# Degree equation of elliptic filters: limits and scaling

## Statement

A lossless, linear, lumped low-pass filter with passband edge $\omega_p$ and stopband edge $\omega_s>\omega_p$ is described by its attenuation in decibels,

$$A=10\log_{10}\left[1+\varepsilon_p^2R^2(x)\right],\qquad x=\omega/\omega_p ,$$

where $R$ is a real rational function of degree $n$, even or odd, with $R(1)=1$. The passband ripple $A_p$ and the stopband floor $A_s>A_p$ define the ripple factors through $A_{p,s}=10\log_{10}(1+\varepsilon_{p,s}^2)$. The selectivity is $k=\omega_p/\omega_s$ and the discrimination is $k_1=\varepsilon_p/\varepsilon_s$.

The filter is *equiripple* if $R$ sweeps $n$ times monotonically between $-1$ and $1$ over $|x|\le1$, and $1/R$ sweeps $n$ times monotonically between $-k_1$ and $k_1$ over $|x|\ge1/k$. The stopband counts as one interval through $x=\infty$. Such a function exists if and only if the **degree equation** holds:

$$n\,\frac{K'(k)}{K(k)}=\frac{K'(k_1)}{K(k_1)},\qquad K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}}. \tag{1}$$

Here $K'(k)=K(k')$, with complementary modulus $k'=\sqrt{1-k^2}$.

Define $\Lambda=\pi K'/K$ and the nome $q=e^{-\Lambda}$, and let a subscript 1 denote evaluation at $k_1$. Equation (1) becomes $n\Lambda=\Lambda_1$, or $q_1=q^n$. Since $K$ rises and $K'$ falls with the modulus, $\Lambda$ is a decreasing function. The smallest equiripple order that meets or betters a specification $(k,k_1)$ is therefore the least integer not below

$$\nu=\Lambda_1/\Lambda. \tag{2}$$

## Dimensional analysis

Two frequencies and two attenuations form three dimensionless groups: $k$, $\varepsilon_p$ and $\varepsilon_s$. The conditions on $R$ contain the ripple factors through their ratio, which leaves two groups.

For terminating resistances $Z_0$, measure inductances in units of $Z_0/\omega_p$ and capacitances in units of $1/(Z_0\omega_p)$. Every impedance divided by $Z_0$ is then a function of $x$ with dimensionless coefficients. Rescaling the frequencies or the impedance level changes the element values and preserves the order.

## Regimes and crossovers

Let $\delta=1/k-1$ be the fractional transition width, and let $\delta_1=1/k_1-1$.

| Regime | Required order $\nu$ |
|---|---|
| Wide transition, $k\ll1$ | $\Lambda_1/[2\ln(4/k)-k^2/2+O(k^4)]$ |
| Narrow transition, $\delta\ll1$ | $(\Lambda_1/\pi^2)[\ln(8/\delta)+\delta/2+O(\delta^2)]$ |
| Strong discrimination, $k_1\ll1$ | $[2\ln(4/k_1)-k_1^2/2+O(k_1^4)]/\Lambda$ |
| Weak discrimination, $\delta_1\ll1$ | $(\pi^2/\Lambda)/[\ln(8/\delta_1)+\delta_1/2+O(\delta_1^2)]$ |

The order diverges logarithmically as the transition closes. To leading order, each halving of $\delta$ adds $\Lambda_1\ln2/\pi^2$ to $\nu$.

Three crossovers separate the regimes.

- **Selectivity.** The expansion parameters $k^2$ and $k'^2$ are equal at $\omega_s/\omega_p=\sqrt2$, where $\Lambda=\pi$.
- **Discrimination and order.** The corresponding point $k_1=1/\sqrt2$ has $\Lambda_1=\pi$. At fixed $k$, orders above $n_\times=\pi/\Lambda$ lie on the side of strong discrimination.
- **Attenuation level.** The two terms of $1+\varepsilon^2$ are equal at 3.01 dB. For $k_1\ll1$, the order is logarithmic in a level ($A_p$ or $A_s$) far below this value and linear in a level far above it.

## Proof of the degree equation

Each band contains $n-1$ interior turning points. These exhaust the $2n-2$ critical points of a rational function of degree $n$. Consequently $R$ takes the values $\pm1$ and $\pm1/k_1$ doubly at the turning points and simply at the band edges, and its poles are simple. In the quotient

$$\left(\frac{dR}{dx}\right)^2\frac{(1-x^2)(1-k^2x^2)}{(1-R^2)(1-k_1^2R^2)}$$

all finite zeros and poles cancel. The quotient is therefore a constant, positive in the passband, which we call $M^2$ with $M>0$. Separating variables gives

$$\frac{|dR|}{\sqrt{|(1-R^2)(1-k_1^2R^2)|}}=\frac{M\,|dx|}{\sqrt{|(1-x^2)(1-k^2x^2)|}}. \tag{3}$$

Across the passband, $R$ makes $n$ sweeps while $x$ makes one, so $2nK_1=2MK$.

Across the transition band, $R$ rises monotonically from $1$ to $1/k_1$. The substitution $k^2x^2=1-k'^2\sin^2\theta$ gives

$$\int_1^{1/k}\frac{dx}{\sqrt{(x^2-1)(1-k^2x^2)}}=K',$$

and likewise for $R$, so $K_1'=MK'$. Eliminating $M$ yields (1).

Conversely, suppose (1) holds. With the Jacobi function $\operatorname{cd}$, set

$$x=\operatorname{cd}(z,k),\qquad R=\operatorname{cd}(Mz,k_1),\qquad M=nK_1/K .$$

Then $R$ is even in $z$, with real quarter-period $K/n$ and imaginary period $2iK'$, while $x$ has real quarter-period $K$ and the same imaginary period. Hence $R$ is a rational function of $x$ of degree $n$. Real $z$ produces the passband sweeps, and the identity $\operatorname{cd}(z+iK',k)=1/[k\operatorname{cd}(z,k)]$ produces the stopband sweeps. The zeros of $R$ are $x_j=\operatorname{cd}((2j-1)K/n,k)$ for $j=1,\dots,n$, and its poles, the transmission zeros, lie at $\omega=\omega_s/x_j$.

## Derivation of the limits

**Small modulus.** The standard series

$$K=\frac\pi2\left[1+\frac{k^2}{4}+O(k^4)\right],\qquad K'=\frac2\pi K\ln\frac4k-\frac{k^2}{4}+O(k^4)$$

give

$$\Lambda=2\ln\frac4k-\frac{k^2}{2}+O(k^4). \tag{4}$$

**Modulus near one.** Exchanging $k$ and $k'$ exchanges $K$ and $K'$, so $\Lambda(k)\Lambda(k')=\pi^2$. Insert $k'^2=2\delta[1-3\delta/2+O(\delta^2)]$ into (4). The logarithm contributes $\ln(8/\delta)+3\delta/2$ and the quadratic term contributes $-\delta$, so

$$\frac{\pi^2}{\Lambda}=\ln\frac8\delta+\frac\delta2+O(\delta^2). \tag{5}$$

Applying (4) and (5) to the denominator and numerator of (2) gives the four regimes tabulated above. At $k=1/\sqrt2$, the leading forms $2\ln(4/k)$ and $\pi^2/[2\ln(4/k')]$ respectively overestimate and underestimate $\Lambda$ by the same factor, $\ln32/\pi=$ 1.10.

**Fixed order.** For $n=1$, equation (1) gives $k_1=k$. For $n\ge2$, using (4) or (5) on both sides of $n\Lambda=\Lambda_1$ gives

$$k_1=4\left(\frac k4\right)^n\left[1+\frac{nk^2}{4}+O(k^4)\right]\qquad(k\to0),$$

$$\delta_1=d\left[1+\frac d2+O(d^2)\right],\quad d=8\left(\frac\delta8\right)^{1/n}\qquad(\delta\to0).$$

Closing the transition at fixed order thus drives $\varepsilon_s$ toward $\varepsilon_p$ as the $n$th root of the width.

**Attenuation levels.** Put $a=A\ln10/10$, so that $\varepsilon^2=e^a-1$. Then $\ln\varepsilon^2=\ln a+a/2+O(a^2)$ for small $a$, and $\ln\varepsilon^2=a-e^{-a}+O(e^{-2a})$ for large $a$. For $a_p\ll1\ll a_s$, equation (4) gives

$$\nu\Lambda=a_s+\ln\frac{16}{a_p}-\frac{a_p}{2}-e^{-a_s}-\frac{k_1^2}{2}+\dots \tag{6}$$

To leading order, ten more decibels of rejection and a tenfold reduction of $A_p$ each add $\ln10/\Lambda$ to $\nu$.

**Large order.** Jacobi's product recovers a modulus from its nome. With $q_1=q^n$,

$$k_1=4q_1^{1/2}\prod_{j=1}^\infty\left(\frac{1+q_1^{2j}}{1+q_1^{2j-1}}\right)^4=4q^{n/2}\left[1-4q^n+O(q^{2n})\right]. \tag{7}$$

Substitute this into $a_s=\ln(1+\varepsilon_p^2/k_1^2)$. For $q^n\ll1$ and $16q^n\ll\varepsilon_p^2$,

$$a_s=n\Lambda+2\ln\frac{\varepsilon_p}{4}+\left(8+\frac{16}{\varepsilon_p^2}\right)q^n+\dots \tag{8}$$

Each added order therefore supplies $10\Lambda/\ln10$ decibels in this limit.

## Numbers for a harmonic filter

Take a lossless model filter with edges $f=\omega/2\pi$ at $f_p=$ 2.5 GHz and $f_s=$ 4.8 GHz. Assume a ripple of 0.1 dB, a required rejection of 50 dB and terminations of 50 Ω. The element scales are 3.18 nH and 1.27 pF.

The groups are $k=$ 0.5208 and $k_1=$ 4.83 × 10⁻⁴, giving $\Lambda=$ 3.924 and $\Lambda_1=$ 18.05. Hence $\nu=$ 4.60, and the order is $n=5$.

The selectivity crossover lies at a stopband edge of 3.54 GHz, so the design is on the wide-transition side. Since $n_\times=$ 0.801 is below one, every order is on the side of strong discrimination. The leading logarithm of (4), used for $\Lambda$, gives $\nu=$ 4.43. The table includes the first corrections and varies the stopband edge at fixed $f_p$, $A_p$ and $A_s$.

| $f_s$ (GHz) | $\nu$ from (2) | Wide form (4) | Narrow form (5) |
|---|---|---|---|
| 2.6 | 9.72 | 7.55 | 9.72 |
| 3.5 | 5.80 | 5.66 | 5.84 |
| 4.8 | 4.60 | 4.58 | 4.80 |
| 10 | 3.27 | 3.27 | 4.54 |

The narrow form is the closer one in the first two rows, and the wide form in the last two.

The required order $\nu$ is plotted with both approximations against the transition width $\delta$, at fixed $A_p=$ 0.1 dB and $A_s=$ 50 dB. Below the selectivity crossover at $\delta=\sqrt2-1$, the exact curve approaches a straight line on the logarithmic axis, a divergence that the narrow form follows while the wide form levels off. Above the crossover, the wide form merges with the exact curve, and the narrow form passes through a minimum and turns upward.

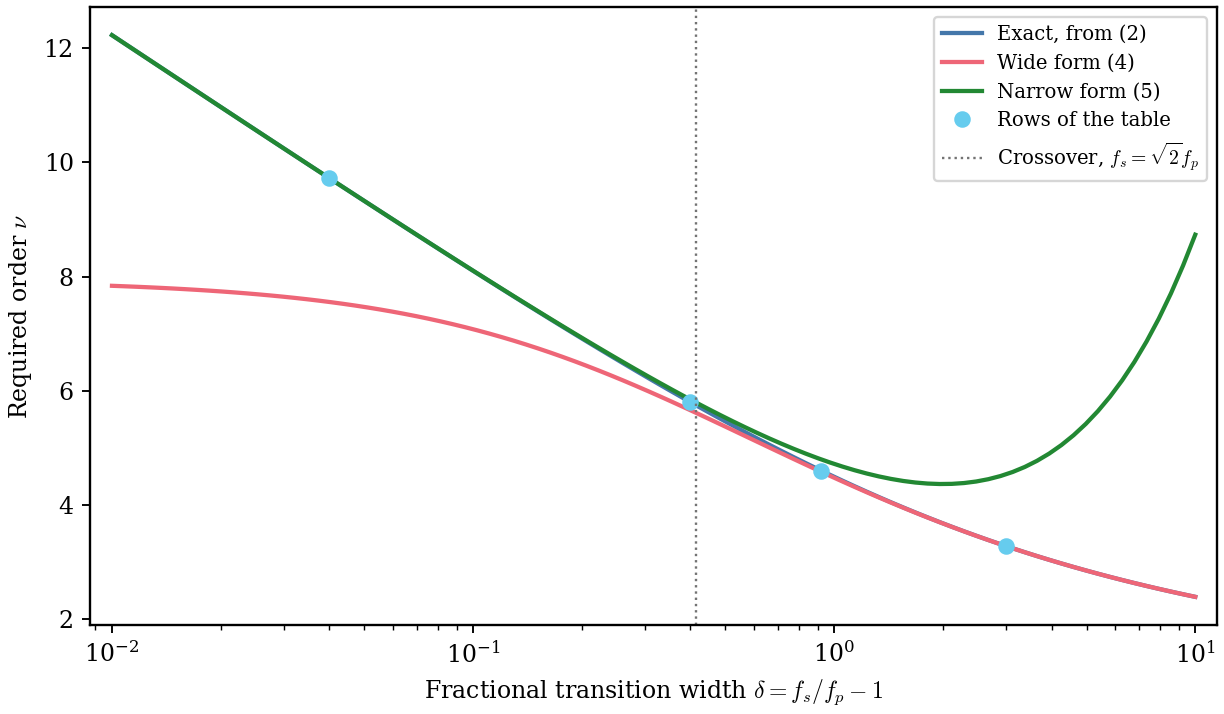

At $f_s=$ 4.8 GHz, equation (8) gives 17.0 dB per order, and by (6) ten more decibels add 0.587 to $\nu$. Equation (7) gives a floor of 39.8 dB for $n=4$, short of the requirement. For $n=5$, the surplus $n-\nu$ can be spent on any one of three quantities while the others stay fixed:

- The stopband floor rises to 56.8 dB.
- The stopband edge falls to 4.21 GHz.
- The passband ripple falls to 0.0209 dB.

With the first choice, the finite transmission zeros lie at 5.01 GHz and 7.77 GHz. Because $2f_p>f_s$, the second and all higher harmonics of a carrier at $f_p$ are attenuated by at least 56.8 dB.